UNDOING AN EXPONENTIAL MIXING TAIL: MARGIN COMMENTS ON A SPUTTER DEPTH PROFILE

The statement under comment

Boron in silicon has the concentration C(z) at depth z, with z increasing into the sample and C = 0 for z < 0. Ion-beam mixing turns it into the smeared profile

(1) S(z) = (1/L) ∫₀^z C(y) e^(−(z−y)/L) dy, L > 0.

The original profile follows from

(2) C(z) = S(z) + L dS/dz.

The readings are s_i = S(z_i) + ε_i at depths z_i = i h. The errors ε_i have zero mean, equal variance σ² and no mutual correlation. Central differences give the estimate

(3) K_i = s_i + [L/(2h)] (s_(i+1) − s_(i−1)),

and its variance is

(4) var K_i = σ² [1 + L²/(2h²)].

The comments below take this statement phrase by phrase. The case in hand is a shallow boron implant with L = 1.5 nm and h = 0.3 nm.

I. COMMENTS ON THE MODEL

1. At "smeared": where the exponential comes from.
Let the beam keep a layer of thickness L fully mixed, and let the signal be proportional to the boron concentration S in that layer. Let z be the depth of the layer's lower front. When the front advances by dz, the layer takes in C(z) dz boron atoms per area. The surface recedes by the same dz and removes S dz. The layer holds L S atoms per area, so

L dS = (C − S) dz.

If the layer contains no boron when its front is at z = 0, the solution is (1). In this picture the surface lies L behind the front. A depth scale that counts from the receding surface therefore has to be shifted by L before (1) applies.

2. At the plus sign in (2): the direction of the tail.
In (1) the signal at z collects boron from smaller depths y < z, so the tail points into the sample. Reversing the depth axis reverses the tail and changes the sign of dS/dz. For a tail that points towards the surface the inverse is therefore C = S − L dS/dz.

II. FIRST DERIVATION: IN DEPTH

3. At "follows from": the step from (1) to (2).
The variable z stands in (1) both as a limit and inside the exponential. Multiplication by e^(z/L) takes it out of the integrand:

e^(z/L) S(z) = (1/L) ∫₀^z C(y) e^(y/L) dy.

Let C be bounded and piecewise continuous. At a point where C is continuous, the fundamental theorem of calculus gives the derivative of the right side, and the product rule that of the left:

e^(z/L) [dS/dz + S/L] = (1/L) C(z) e^(z/L).

Multiplying by L e^(−z/L) gives (2). No expansion in L was made, so L may be comparable to the width of the implant.

4. At "dS/dz": what happens at an abrupt interface.
The integral in (1) is continuous in z even where C jumps, so S has no jump. Its slope does. Taking the derivative from the left and from the right in comment 3 gives the left and right limits of C. A jump ΔC thus appears in S as a change of slope ΔC/L, and (2) holds on either side of it.

5. At "its variance": the step from (3) to (4).
The noise-free part of K_i is a fixed number and adds nothing to the variance. The error of K_i is

η_i = ε_i + [L/(2h)] ε_(i+1) − [L/(2h)] ε_(i−1).

Three different readings enter. Their errors are uncorrelated, so the variances add with squared weights:

var K_i = σ² {1 + [L/(2h)]² + [L/(2h)]²} = σ² [1 + L²/(2h²)].

The minus sign in the difference disappears on squaring, which is why subtracting two readings adds their noise. If the variances differ from point to point, the same step gives

var K_i = σ_i² + [L/(2h)]² (σ_(i+1)² + σ_(i−1)²).

This completes the first derivation.

III. SECOND DERIVATION: IN WAVENUMBER

6. At "smeared", read again: mixing as a filter.
Define the Fourier transform of f by F(k) = ∫ f(z) e^(−ikz) dz over all z, with the inverse f(z) = [1/(2π)] ∫ F(k) e^(ikz) dk. Equation (1) is the convolution of C with the kernel g(u) = (1/L) e^(−u/L) for u > 0 and g(u) = 0 for u < 0. The transform of the kernel is

G(k) = (1/L) ∫₀^∞ e^(−u(1/L + ik)) du = 1/(1 + ikL).

Write c(k) and s(k) for the transforms of C and S. Let C be continuous, and let both C and c be absolutely integrable. The convolution theorem then gives

s(k) = c(k)/(1 + ikL).

The denominator has modulus √(1 + k²L²), which is at least 1. No wavenumber is wiped out, and division by G is possible at each k.

7. At "dS/dz", read again: why S may be differentiated here.
The modulus of s(k) does not exceed that of c(k), so s is absolutely integrable and the inverse transform returns S. Moreover

|k s(k)| = |c(k)| |k|/√(1 + k²L²) ≤ |c(k)|/L.

Hence k s(k) is absolutely integrable too, and the inverse transform may be differentiated under the integral. Each derivative brings down a factor ik:

S + L dS/dz = [1/(2π)] ∫ (1 + ikL) s(k) e^(ikz) dk = [1/(2π)] ∫ c(k) e^(ikz) dk = C(z).

This is (2), reached without the differential equation of comment 3.

8. At "its variance", read again: noise as a flat spectrum.
Take a record of N ≥ 3 readings and close it to a ring, so that the last reading is followed by the first. At interior points this leaves (3) unchanged. Define

E_m = Σ_n ε_n e^(−iθ_m n), θ_m = 2πm/N, with m and n running from 0 to N − 1.

Since the errors are uncorrelated and have equal variance, the mean of |E_m|² is Nσ² for each m. Moving to the next reading multiplies the transform by e^(iθ), and moving to the previous one multiplies it by e^(−iθ). The estimate (3) therefore multiplies E_m by

H(θ) = 1 + [L/(2h)] (e^(iθ) − e^(−iθ)) = 1 + i(L/h) sin θ.

Parseval's theorem states that Σ_n η_n² = (1/N) Σ_m |H(θ_m)|² |E_m|². Taking the mean and dividing by N gives the mean square error per point:

σ² (1/N) Σ_m [1 + (L/h)² sin² θ_m].

9. At the factor 2 in (4).
Write sin² θ = (1 − cos 2θ)/2. For N ≥ 3 the sum of cos 2θ_m over the ring is zero, because it is the real part of a geometric series whose ratio e^(4πi/N) differs from 1 and whose Nth power is 1. The average of sin² θ_m is therefore 1/2. On the ring all points are equivalent, so the average over points is the variance at each of them:

var K_i = σ² [1 + L²/(2h²)].

In this derivation the 2 is the average of a squared sine. In comment 5 it was two squared weights of 1/4 each. This completes the second derivation.

IV. WHAT EACH ROUTE ASSUMES

10. Common premises.
Both routes take the kernel to be a single exponential of known L, the same at all depths. Both take mixing to be linear in C. For the noise both need errors with zero mean, equal variance and no mutual correlation. Neither needs a Gaussian distribution, since means and second moments alone were used.

11. Premises of the depth route.
It needs C bounded and piecewise continuous. Jumps are allowed, and so is a concentration that starts at a nonzero value at z = 0. The value of C at z uses S in a neighbourhood of z, so the inversion can be done on part of a profile. The variance step uses three readings and extends at once to unequal variances.

12. Premises of the wavenumber route.
It needs C continuous on the whole axis, hence C(0) = 0 here, and both C and its transform absolutely integrable. The variance step needs equal variance along the whole ring, because otherwise the points are not equivalent. In return it shows which depth periods carry the noise, as comment 14 uses.

V. COMMENTS ON WHAT THE STATEMENT JOINS TOGETHER

13. At (2) beside (3): two different operators.
Equation (2) inverts (1) without error, while the noise cost (4) belongs to (3). If S has a continuous third derivative between z − h and z + h, Taylor's theorem gives

[S(z+h) − S(z−h)]/(2h) = dS/dz + (h²/6) S′′′(ξ)

for some ξ in that interval. The mean of K_i thus differs from C(z_i) by L h² S′′′(ξ)/6. As h shrinks at fixed σ, this bias tends to zero and the variance (4) grows without bound.

14. At "central differences": the price of another formula.
A component of wavenumber k changes phase by θ = kh per step. The inverse in (2) multiplies it by 1 + iθL/h, and (3) multiplies it by 1 + i(L/h) sin θ. Suppose the first factor were applied to a long record for all θ between −π and π. The average of θ² over this range is π²/3, so the variance would be σ² [1 + π²L²/(3h²)]. For the present L and h this factor is 83.2, against 13.5 from (4).
The noise gain |H| of (3) is largest at θ = π/2, where it equals √(1 + L²/h²). This corresponds to a depth period of 4h = 1.20 nm. Noise without structure is thus amplified most at that period. At θ = π the gain falls back to 1.
The one-sided form s_i + (L/h)(s_(i+1) − s_i) has weights 1 − L/h and L/h. Its variance factor is (1 − L/h)² + (L/h)² = 41.

VI. COMMENTS WITH NUMBERS

15. At "shallow boron implant": the cost in this case.
With L/h = 5, equation (4) multiplies the variance by 13.5 and the standard deviation by 3.67. Averaging M independent scans divides the variance by M, so M must reach at least 13.5 to bring the noise of K_i back to that of one raw scan. With twice the step and the same σ per reading, the factor is 4.12.

16. A profile on which all steps can be followed.
Take the model implant C(z) = A [z/(2L)] e^(−z/(2L)) for z > 0, with assumed amplitude A = 10²¹ cm⁻³. Its maximum lies at 2L = 3 nm. It meets the premises of both routes. Integration of (1) gives

S(z) = A [2 e^(−z/L) + (z/L − 2) e^(−z/(2L))],

and inserting this into (2) returns C(z). The values in cm⁻³ are:

z = L: S = 1.29 × 10²⁰, C = 3.03 × 10²⁰, mean of K = 3.02 × 10²⁰
z = 2L: S = 2.71 × 10²⁰, C = 3.68 × 10²⁰, mean of K = 3.68 × 10²⁰
z = 4L: S = 3.07 × 10²⁰, C = 2.71 × 10²⁰, mean of K = 2.71 × 10²⁰

At z = L the bias of the central difference is −1.37 × 10¹⁸ cm⁻³. The estimate L h² S′′′(L)/6 gives −1.37 × 10¹⁸ cm⁻³. For an assumed noise σ = 2 × 10¹⁸ cm⁻³ per reading, K_i has the standard deviation 7.35 × 10¹⁸ cm⁻³. At the three listed depths the bias is smaller than this standard deviation.

The boron concentration of the model implant is plotted against depth z, before mixing as C(z) and after it as S(z), with L = 1.5 nm and A = 10²¹ cm⁻³ held fixed. Mixing lowers the peak and moves it deeper into the sample. The falling side of C crosses S at the maximum of S, at z = 4.78 nm.

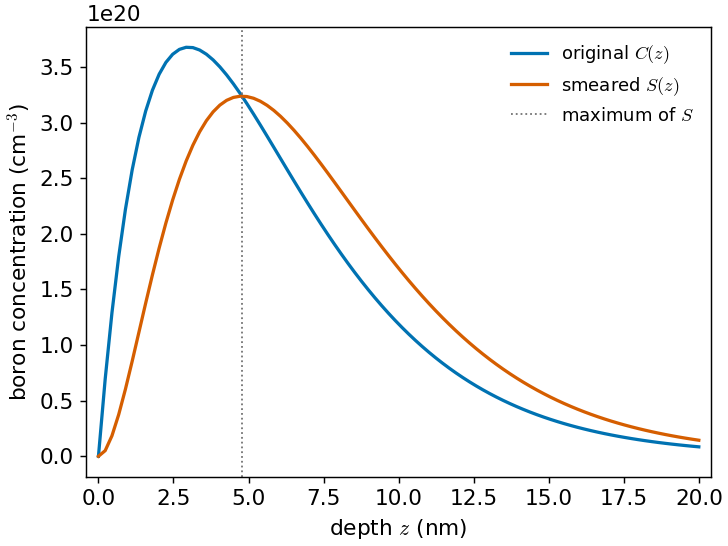

17. At "variance of K_i": errors two steps apart are correlated.
Write r = L/(2h). The errors η_i and η_(i+1) share two readings, whose contributions −r and +r cancel, so their covariance is zero. The errors η_i and η_(i+2) share one reading, with weights +r and −r, so their covariance is −r²σ². The correlation coefficient is −r²/(1 + 2r²) = −0.463. Errors further apart share no reading and are uncorrelated.

18. The dose pays less than the profile.
Add N ≥ 2 successive estimates, i = 1 to N. The differences telescope:

Σ K_i = Σ s_i + r (s_(N+1) + s_N − s_1 − s_0).

The squared weights add up to (N − 2) + (1 − r)² + (1 + r)² + 2r² = N + 4r². The variance of the sum is therefore σ² (N + L²/h²). For N = 40 this is 65 σ². Treating the errors of the K_i as uncorrelated would give 540 σ². With the σ assumed in comment 16, the partial dose h Σ K_i over these points has the standard deviation 4.84 × 10¹¹ cm⁻².

19. Three relations between the smeared and the original profile.
First, C ≥ 0 in (2) requires dS/dz ≥ −S/L. Within the model (1), S can fall no faster than e^(−z/L), which is one decade per L ln 10 = 3.45 nm. A stretch with just this slope contains no boron, since there S + L dS/dz = 0.

Second, if C is continuous where S has its maximum, the derivative vanishes there and C = S. The peak of the smeared profile then lies on the curve of the original one. For the model implant it lies at 4.78 nm.

Third, let S and zS vanish at large depth and let their integrals exist. Integrating (2) over z > 0, with S(0) = 0, gives ∫ C dz = ∫ S dz, so mixing conserves the dose. Multiplying (2) by z and integrating by parts gives ∫ zC dz = ∫ zS dz − L ∫ S dz. The mean depth of S therefore exceeds that of C by L, here 1.5 nm, whatever the shape of the implant under these premises.